# Where does the saturating exposure for an ALD liner in a via come from?

**Question**

I want to line a cylindrical through-silicon via with Al₂O₃ by atomic layer deposition. The via has diameter $d$, depth $L$ and aspect ratio $a=L/d=$ 20. In the trimethylaluminium pulse, the walls and the floor must each take up $K$ molecules per unit area. My notes give the required product of precursor pressure $P$ and pulse time $t$ as

$$Pt=K\sqrt{2\pi mkT}\left[1+\frac{19}{4}a+\frac32a^2\right],$$

where $m$ is the mass of a precursor molecule, $k$ is Boltzmann's constant and $T$ is the temperature. Which premises lead to this formula, where do 19/4 and 3/2 come from, and what pulse time follows for my via?

---

**Answer**

The formula is a count of molecules. The saturated upper part of the via acts as a tube through which the precursor must pass, and this tube grows longer as the coating advances. The wall contributes $4a+\frac32a^2$ to the bracket, and the floor contributes $1+\frac34a$. The derivation needs a rule for the flow through the tube, including its ends, so I state that rule among the premises.

## Premises and conventions

Depth $z$ is measured from the mouth, $z=0$, to the floor, $z=L$. Rates called "per area" count molecules per unit area and time.

1. **Geometry.** The via is a circular cylinder with a flat floor. Its diameter stays at $d$ during the pulse.
2. **Gas outside.** The precursor is an ideal gas at rest with a Maxwell velocity distribution. Its partial pressure $P$ is constant at the mouth, and gas and walls share the temperature $T$.
3. **Free flight.** Inside the via, molecules fly straight from surface to surface. Collisions between them are left out.
4. **Step-like sticking.** An unsaturated patch captures every arriving molecule until it holds $K$ per area. After that it captures none. The floor counts as one patch.
5. **Diffuse re-emission.** A saturated wall sends each arriving molecule back with the cosine law, independently of the direction of arrival.
6. **Sharp front.** At any moment the wall is saturated for $z<\ell$ and empty for $z>\ell$. Molecules that cross the plane $z=\ell$ are credited to the wall ring at the front. The floor fills after the wall is complete.
7. **Quasi-steady flow.** The gas stored in the via is left out of the balance, so the flow at each moment is the steady flow for the current $\ell$.
8. **End condition.** The wall-collision rate in the saturated part follows the linear profile of a long tube right up to both ends. At each end plane, the flux directed back toward the mouth equals the value of that profile there.

Premise 4 puts unit sticking into a form that gives a finite filling time. If molecules landing on occupied sites of a half-filled patch were sent away, the capture rate would fall in proportion to the empty fraction, and the last sites would fill along an exponential tail.

## Step 1: the flux at the mouth

Let $n=P/(kT)$ be the number density outside. The velocity component $v$ along the inward axis has the Maxwell distribution, and molecules with $v>0$ cross the mouth inward. Their rate per area is

$$J=n\int_0^\infty v\,\sqrt{\frac{m}{2\pi kT}}\;e^{-mv^2/(2kT)}\,dv .$$

The integral of $v\,e^{-mv^2/(2kT)}$ is $kT/m$, so

$$J=n\sqrt{\frac{kT}{2\pi m}}=\frac{P}{\sqrt{2\pi mkT}} .\tag{1}$$

This is where the square root in the formula comes from. The remaining task is to find $Jt/K$, which is a pure number.

## Step 2: what a saturated wall sends through the tube

Let $\nu(z)$ be the rate per area at which molecules strike the saturated wall at depth $z$. None stick, so the wall emits at the same rate $\nu(z)$. By the cosine law, the emission per area and per solid angle at an angle $\chi$ from the wall normal is

$$\frac{\nu}{\pi}\cos\chi .$$

The factor $1/\pi$ normalises it, because $\cos\chi$ integrated over a hemisphere gives $\pi$.

Now take a small wall element $dA_1$ and a small area $dA_2$ at distance $R$ from it. The line between them makes angles $\chi_1$ and $\chi_2$ with the two normals. The rate at which molecules fly from the first to the second is

$$\frac{\nu}{\pi}\,\frac{\cos\chi_1\,dA_1\,\cos\chi_2\,dA_2}{R^2}=\frac{\nu}{\pi}\cos\chi_2\,dA_2\,d\Omega ,$$

where $d\Omega=\cos\chi_1\,dA_1/R^2$ is the solid angle of the wall element as seen from $dA_2$. The distance has dropped out. To find the flux through any area, we can therefore look back along each direction, read off $\nu$ where that line meets the wall, and integrate.

**A linear profile satisfies the wall balance.** Consider a wall point at depth $z$ in a long tube, far from both ends. For every line of sight that meets the wall at $z-x$, there is a mirror-image line that meets it at $z+x$. Both carry the same weight $\cos\chi$. If $\nu$ is linear in $z$, the mean of the two values is $\nu(z)$. The incident rate is therefore $\nu(z)$, equal to the emitted rate. A linear $\nu$ is thus a steady state of a saturated long tube.

## Step 3: the net flow in a long tube

Take a point in the cross-section at depth $z$ and a molecule passing through it. Let $\theta$ be the angle between its velocity and the inward axis, and let $\varphi$ be the azimuth. Trace its path back to the wall. Let $s$ be the length of this path projected onto the cross-section, which depends on the point and on $\varphi$. The molecule left the wall at depth

$$z-s\cot\theta .$$

For inward motion this lies above the cross-section. For outward motion the cotangent is negative, and the starting point lies deeper.

Counting inward crossings as positive, the net flux at the point is

$$\frac1\pi\int_0^{2\pi}d\varphi\int_0^{\pi}\left[\nu(z)-\nu'\,s\cot\theta\right]\cos\theta\,\sin\theta\,d\theta ,$$

where $\nu'=d\nu/dz$ is constant. The first term vanishes because $\cos\theta\sin\theta$ is odd about $\theta=\pi/2$. In the second term,

$$\int_0^\pi\cot\theta\cos\theta\sin\theta\,d\theta=\int_0^\pi\cos^2\theta\,d\theta=\frac{\pi}{2}.$$

The net flux at the point is therefore

$$-\frac{\nu'}{2}\int_0^{2\pi}s\,d\varphi .$$

Next we average over the cross-section, a disc of radius $r=d/2$. By symmetry, the disc average of $s$ is the same for every azimuth, so we may fix one. The disc is then a stack of parallel chords. A chord at distance $y$ from the centre has length $c(y)=2\sqrt{r^2-y^2}$, and along it $s$ runs from 0 to $c$. Hence

$$\langle s\rangle=\frac{1}{\pi r^2}\int_{-r}^{r}\frac{c(y)^2}{2}\,dy=\frac{1}{\pi r^2}\int_{-r}^{r}2\left(r^2-y^2\right)dy=\frac{8r}{3\pi}=\frac{4d}{3\pi}.$$

The net flow per cross-sectional area is then

$$j=-\frac{\nu'}{2}\,2\pi\,\langle s\rangle=-\frac{4d}{3}\,\frac{d\nu}{dz}.\tag{2}$$

It does not depend on $z$, as a steady flow past a wall without capture requires.

## Step 4: the two ends

Let the front stand at depth $\ell$, and let $\nu_0$ and $\nu_\ell$ be the values of the linear profile at the mouth and at the front.

**At the front**, every molecule that passes meets empty surface and is captured. Nothing comes back, so premise 8 gives $\nu_\ell=0$.

**At the mouth**, the outside gas sends in $J$, and premise 8 sets the returning flux to $\nu_0$. The net flow is

$$j=J-\nu_0 .$$

**Between the ends**, equation (2) with a linear drop from $\nu_0$ to zero gives

$$j=\frac{4d}{3\ell}\,\nu_0 ,\qquad\text{so}\qquad \nu_0=\frac{3\ell}{4d}\,j .$$

Inserting this in the mouth condition yields $j\left(1+\frac{3\ell}{4d}\right)=J$. With $x=\ell/d$, the fraction of entering molecules that reaches the front is

$$W(x)=\frac{j}{J}=\frac{1}{1+\frac34x}.\tag{3}$$

The inverse $1/W$ is a sum of two resistances in series. The mouth contributes 1, and the saturated tube contributes $\frac34x$.

## Step 5: filling the wall

In a time $dt$, the number of molecules reaching the front is $J\,W\,\frac{\pi d^2}{4}\,dt$. By premises 4 and 6, they saturate a ring of height $d\ell$ and area $\pi d\,d\ell$:

$$J\,W(x)\,\frac{\pi d^2}{4}\,dt=K\,\pi d\,d\ell .$$

Dividing by $K\pi d^2/4$ and using $d\ell=d\,dx$, where the factor $d$ on the right is the diameter,

$$\frac{J\,dt}{K}=\frac{4}{W(x)}\,dx=4\left(1+\frac34x\right)dx .\tag{4}$$

The factor 4 is the ratio of wall area to cross-sectional area for a piece of via one diameter deep. Integrating from $x=0$ to $x=a$ gives

$$\frac{J\,t_{\text{wall}}}{K}=4a+\frac32a^2 .\tag{5}$$

## Step 6: filling the floor

When the wall is complete, the saturated tube has length $L$. The floor closes its lower end and captures every arrival until it is full. Nothing returns from it during this stage, so equation (3) applies with $x=a$. The floor has the same area as the cross-section, and therefore

$$J\,W(a)\,\frac{\pi d^2}{4}\,t_{\text{floor}}=K\,\frac{\pi d^2}{4}
\qquad\Rightarrow\qquad
\frac{J\,t_{\text{floor}}}{K}=1+\frac34a .\tag{6}$$

## Step 7: the sum

Adding (5) and (6) gives

$$\frac{Jt}{K}=1+\left(4+\frac34\right)a+\frac32a^2=1+\frac{19}{4}a+\frac32a^2 .$$

With $J$ from equation (1), this becomes

$$\boxed{\,Pt=K\sqrt{2\pi mkT}\left[1+\frac{19}{4}a+\frac32a^2\right]\,}\tag{7}$$

The result holds under premises 1 to 8.

## What each term means

| Term in the bracket | Origin |
|---|---|
| $1$ | floor, mouth resistance |
| $4a$ | wall, mouth resistance |
| $\frac34a$ | floor, resistance of the full tube |
| $\frac32a^2$ | wall, resistance of the growing tube |

**Flat surface.** For $a\to0$ the bracket tends to 1, and $Jt=K$. Each site then needs one arriving molecule, as premise 4 demands.

Aspect ratio $a$ is the only variable in the bracket, which is plotted here with its constant, linear and quadratic terms. The linear term overtakes the constant at $a$ = 0.21, and the quadratic term overtakes the linear one at $a$ = 3.2. For deep vias the full curve approaches the quadratic term.

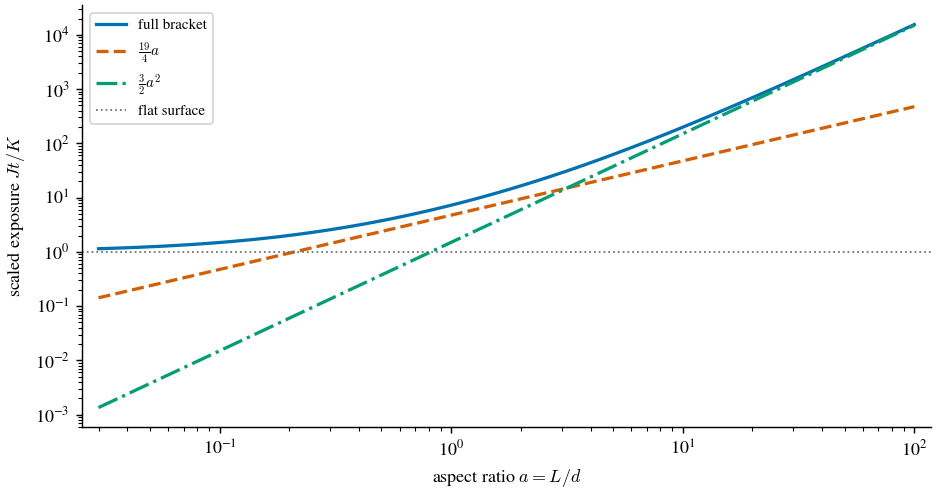

**Role of the end condition.** Suppose premise 8 is replaced by another end condition that leads to $1/W=c+\frac34x$ with a constant $c$. Repeating steps 5 and 6 gives

$$\frac{Jt}{K}=c+\left(4c+\frac34\right)a+\frac32a^2 .$$

The coefficient 3/2 is unchanged, since it comes from the long-tube flow (2) and the wall area. The coefficient 19/4 belongs to $c=1$.

**Depth reached by a shorter pulse.** Write $\tau=Jt/K$ for the exposure delivered so far. While the wall is filling, equation (5) with $a$ replaced by $x$ reads $\frac32x^2+4x-\tau=0$. Its positive root is

$$\frac{\ell}{d}=\frac43\left(\sqrt{1+\frac38\tau}-1\right).\tag{8}$$

**Fraction of molecules used.** The via captures $K\left(\pi dL+\frac{\pi d^2}{4}\right)$ molecules, while $Jt\,\frac{\pi d^2}{4}$ enter through the mouth. The captured fraction over the whole pulse is

$$\eta=\frac{1+4a}{1+\frac{19}{4}a+\frac32a^2}.\tag{9}$$

The other molecules leave through the mouth again.

## Numerical illustration: aspect ratio 20

The model via has a diameter of 5 µm and a depth of 100 µm. The precursor is monomeric trimethylaluminium, with a molecular mass of 72.09 amu, at 500 K and a partial pressure of 10 Pa. I assume a saturation uptake of $K=$ 4 molecules per nm². The exposure and the times below are those of this model, and they scale in proportion to $K$.

**Exposure of a flat surface:**

$K\sqrt{2\pi mkT}$ = 2.88 × 10⁻⁴ Pa s.

**Geometric factor:**

$1+\frac{19}{4}a+\frac32a^2$ = 696.

**Saturating exposure and pulse time:**

$Pt$ = 0.201 Pa s, and therefore $t$ = 20.1 ms.

The progress of the coating follows from equations (5) and (6):

| Stage completed | Time from start of pulse (ms) |
|---|---|
| wall to $L/4$ | 1.66 |
| wall to $L/2$ | 5.48 |
| wall to $3L/4$ | 11.5 |
| whole wall | 19.6 |
| wall and floor | 20.1 |

Half of the saturating exposure brings the front to 69.8 % of the depth, by equation (8). Cutting the pulse in half therefore leaves the lower part of the wall and the floor without coating in this model.

When the front reaches the floor, the fraction of entering molecules that gets there is $W(a)$ = 6.25 %. Over the whole pulse, equation (9) gives a captured fraction of 11.6 %. A via of the same diameter and twice the depth would need 3.72 times the exposure.

**Check of free flight.** For hard spheres of diameter $\sigma$, the mean free path in the pure vapour outside is $\lambda=kT/(\sqrt2\,\pi\sigma^2P)$. With an assumed $\sigma$ of 0.6 nm, it is 432 µm, or 86.3 via diameters.

**Check of quasi-steady flow.** Every line of sight inside the via ends on a surface that emits at most $J$ per area or on the mouth, which supplies $J$. The gas density inside therefore does not exceed $n$. Down to the front, the via holds at most $n\,\pi d^2\ell/4$ gas molecules, while its wall has captured $K\,\pi d\,\ell$. The ratio of the two is at most

$$\frac14\,\frac{nd}{K}=\frac14\,\frac{Pd}{KkT},$$

which is 4.53 × 10⁻⁴ here. The stored gas is thus less than one thousandth of the wall uptake in this model.

For the stated model via, the trimethylaluminium pulse must deliver 0.201 Pa s, which takes 20.1 ms at 10 Pa.